# Autocatalytic cure: conversion curve and rate peak

## Question (20 marks)

An underfill resin cures isothermally. Its conversion $a$ is the fraction of reactive groups consumed, and it obeys

$$\frac{da}{dt}=(k_1+k_2a)(1-a),\qquad a(0)=0. \tag{1}$$

The constant $k_1>0$ belongs to the path that is open at zero conversion, and $k_2>0$ belongs to the path promoted by the reaction product. Both have the unit s⁻¹. Write $s=k_1+k_2$ and $r=da/dt$. An *interior peak* is a maximum of $r$ at a time $t>0$.

Show by two independent methods that

$$a(t)=\frac{1-e^{-st}}{1+(k_2/k_1)\,e^{-st}}, \tag{2}$$

and that an interior peak exists if and only if $k_2>k_1$, in which case it lies at

$$a_p=\frac{k_2-k_1}{2k_2},\qquad t_p=\frac{1}{s}\ln\frac{k_2}{k_1},\qquad r_p=\frac{s^2}{4k_2}. \tag{3}$$

Apply the result to two model resins, and state what each method assumes.

- Resin A is a strongly catalysed snap-cure resin with assumed constants $k_1=$ 0.05 s⁻¹ and $k_2=$ 0.02 s⁻¹.
- Resin B is an autocatalytic resin with assumed constants $k_1=$ 0.002 s⁻¹ and $k_2=$ 0.05 s⁻¹.

## First derivation: separation of variables (8 marks)

**Range of the conversion [1].** The right side of (1) is a polynomial in $a$, so solutions are unique. The constant $a=1$ is a solution, and a curve that starts at $a=0$ therefore cannot reach it. For $0\le a<1$ the rate is positive. Hence $a$ rises strictly, stays in $[0,1)$ and, being bounded, exists for all $t\ge0$. Division by the rate is allowed.

**Partial fractions [2].** Since $k_2(1-a)+(k_1+k_2a)=s$,

$$\frac{1}{(k_1+k_2a)(1-a)}=\frac1s\left[\frac{k_2}{k_1+k_2a}+\frac{1}{1-a}\right].$$

**Integration [1].** Separating (1) and integrating from $a=0$ at $t=0$ gives

$$st=\ln\frac{k_1+k_2a}{k_1}-\ln(1-a)=\ln\frac{k_1+k_2a}{k_1(1-a)}. \tag{4}$$

**Solution for $a$ [1].** Taking the exponential of (4) and collecting the terms in $a$,

$$k_1+k_2a=k_1(1-a)e^{st}\quad\Rightarrow\quad a\,(k_2+k_1e^{st})=k_1(e^{st}-1).$$

Division by $k_2+k_1e^{st}$, followed by division of numerator and denominator by $k_1e^{st}$, gives (2). As $t\to\infty$, $a\to1$.

**Peak [3].** Treat the rate as a function of conversion:

$$r(a)=(k_1+k_2a)(1-a),\qquad \frac{dr}{da}=k_2-k_1-2k_2a. \tag{5}$$

Because $a$ rises strictly from 0 towards 1, the order of events in conversion is also their order in time.

*Case $k_2>k_1$.* The derivative in (5) is positive below $a_p=(k_2-k_1)/(2k_2)$ and negative above it. Since $a_p=\tfrac12-k_1/(2k_2)$, the peak lies between 0 and $\tfrac12$, and the cure passes through it. At this conversion

$$k_1+k_2a_p=\frac{s}{2},\qquad 1-a_p=\frac{s}{2k_2}.$$

The product of the two factors is $r_p=s^2/(4k_2)$. Their ratio, inserted in (4), gives

$$st_p=\ln\frac{s/2}{k_1s/(2k_2)}=\ln\frac{k_2}{k_1}.$$

*Case $k_1\ge k_2$.* The derivative in (5) is negative for every $a>0$. The rate falls from the start, its largest value is $r(0)=k_1$, and there is no interior peak.

## Second derivation: linearisation of the Riccati equation (8 marks)

**Linear equation [3].** Expanded, (1) is a Riccati equation:

$$\frac{da}{dt}=k_1+(k_2-k_1)a-k_2a^2.$$

On the interval where the solution exists, define the positive function

$$u(t)=\exp\left(k_2\int_0^t a(t')\,dt'\right),\qquad\text{so that}\qquad a=\frac{1}{k_2u}\frac{du}{dt}. \tag{6}$$

Differentiating $du/dt=k_2au$ once more,

$$\frac{d^2u}{dt^2}=k_2u\left(\frac{da}{dt}+k_2a^2\right)=k_2u\,[k_1+(k_2-k_1)a].$$

The quadratic term has cancelled. With $k_2au=du/dt$ this becomes

$$\frac{d^2u}{dt^2}-(k_2-k_1)\frac{du}{dt}-k_1k_2u=0,\qquad u(0)=1,\quad \frac{du}{dt}(0)=0. \tag{7}$$

**Solution [2].** The trial function $e^{mt}$ gives $(m-k_2)(m+k_1)=0$. With $u=Ce^{k_2t}+De^{-k_1t}$ the initial conditions are $C+D=1$ and $k_2C=k_1D$, so $C=k_1/s$ and $D=k_2/s$:

$$u=\frac{k_1e^{k_2t}+k_2e^{-k_1t}}{s}. \tag{8}$$

Inserting (8) in (6),

$$a=\frac{k_1\left(e^{k_2t}-e^{-k_1t}\right)}{k_1e^{k_2t}+k_2e^{-k_1t}},$$

and division of numerator and denominator by $k_1e^{k_2t}$ gives (2). This expression is bounded for $t\ge0$, so the solution continues to all $t\ge0$.

**Peak [3].** Let $t_p=\ln(k_2/k_1)/s$, with either sign allowed. Then $k_1=\sqrt{k_1k_2}\,e^{-st_p/2}$ and $k_2=\sqrt{k_1k_2}\,e^{st_p/2}$. Taking the factor $e^{(k_2-k_1)t/2}$ out of (8) leaves the exponents $\pm st/2$, so

$$u=\frac{2\sqrt{k_1k_2}}{s}\,e^{(k_2-k_1)t/2}\cosh\frac{s(t-t_p)}{2}.$$

By (6), $a$ is the derivative of $\ln u$ divided by $k_2$:

$$a=\frac{k_2-k_1}{2k_2}+\frac{s}{2k_2}\tanh\frac{s(t-t_p)}{2}. \tag{9}$$

One more differentiation gives the rate as a function of time:

$$r(t)=\frac{s^2}{4k_2}\,\operatorname{sech}^2\frac{s(t-t_p)}{2}. \tag{10}$$

This function rises strictly before $t_p$ and falls strictly after it. If $k_2>k_1$, then $t_p>0$ and the maximum belongs to the cure. Equation (10) gives its height $s^2/(4k_2)$, and (9) gives its conversion $(k_2-k_1)/(2k_2)$, in agreement with (3). If $k_1\ge k_2$, then $t_p\le0$. The cure follows the falling side of (10) from its first instant, and there is no interior peak.

## Application to the model resins (2 marks)

**Resin A [1].** Here $k_1>k_2$. The formulas in (3) would place the maximum at $a=$ −0.750 and $t=$ −13.1 s. Both values are negative, so the maximum lies outside the cure. The largest rate is the initial one, $k_1$. Equation (4) gives the times and (5) the rates:

| Conversion $a$ | Time (s) | Rate (s⁻¹) |
|---|---|---|
| 0 | 0 | 0.05 |
| 0.5 | 12.5 | 0.0300 |
| 0.9 | 37.3 | 0.00680 |

**Resin B [1].** Here $k_2>k_1$, and (3) gives an interior peak at $a_p=$ 0.480, reached at $t_p=$ 61.9 s. The peak rate is 0.0135 s⁻¹, which is 6.76 times the initial rate.

The curve of resin A has its maximum before the start of the cure, so its rate only falls for $t\ge0$, whereas that of resin B first rises to a lower peak within the cure. Plotted is the rate (10) against time, with $k_1=$ 0.05 s⁻¹ and $k_2=$ 0.02 s⁻¹ for resin A, and $k_1=$ 0.002 s⁻¹ and $k_2=$ 0.05 s⁻¹ for resin B. The parts at $t<0$ are only the mathematical continuation of (10) and do not belong to the cure.

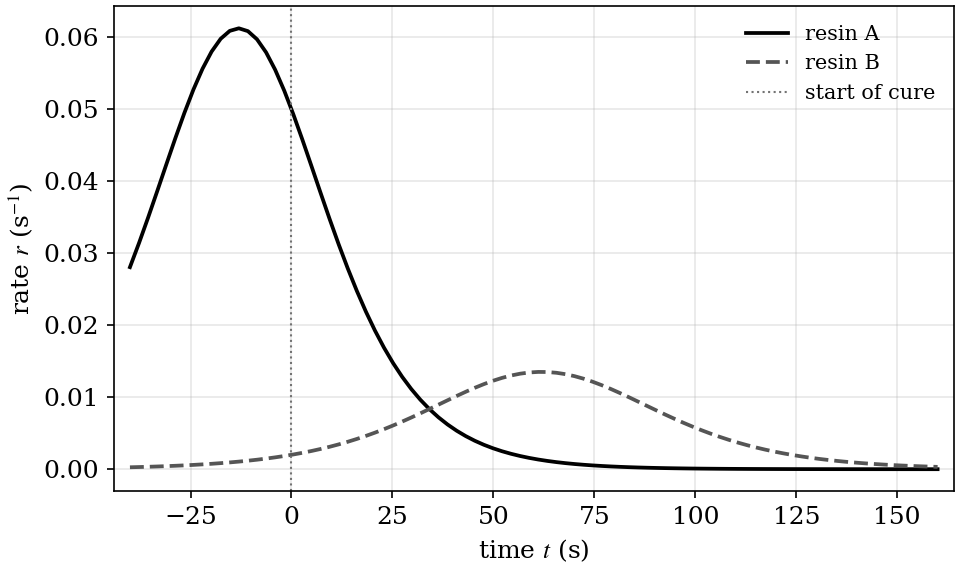

## What each route assumes (2 marks)

**Both routes** assume the rate law (1), constant $k_1>0$ and $k_2$ during the cure, and zero initial conversion. The factor $1-a$ also assumes that the groups can react completely, since it makes $a=1$ the end state.

**Separation [1]** assumes that the rate depends on time through $a$ alone and that it does not vanish on the path, because the equation is divided by it. The uniqueness argument secures the second condition. The route does not need $k_2>0$: for $k_2=0$, (4) reduces to $k_1t=-\ln(1-a)$, which is first-order cure without an interior peak.

**Linearisation [1]** assumes that the rate is a quadratic polynomial in $a$, because the substitution (6) cancels a term in $a^2$ and no higher power. It also needs $k_2\ne0$, since (6) divides by $k_2$. It does not divide by the rate, so it needs no prior proof that $a$ stays below 1. That bound follows from (9): because $\tanh$ is less than 1, $a<(k_2-k_1+s)/(2k_2)=1$.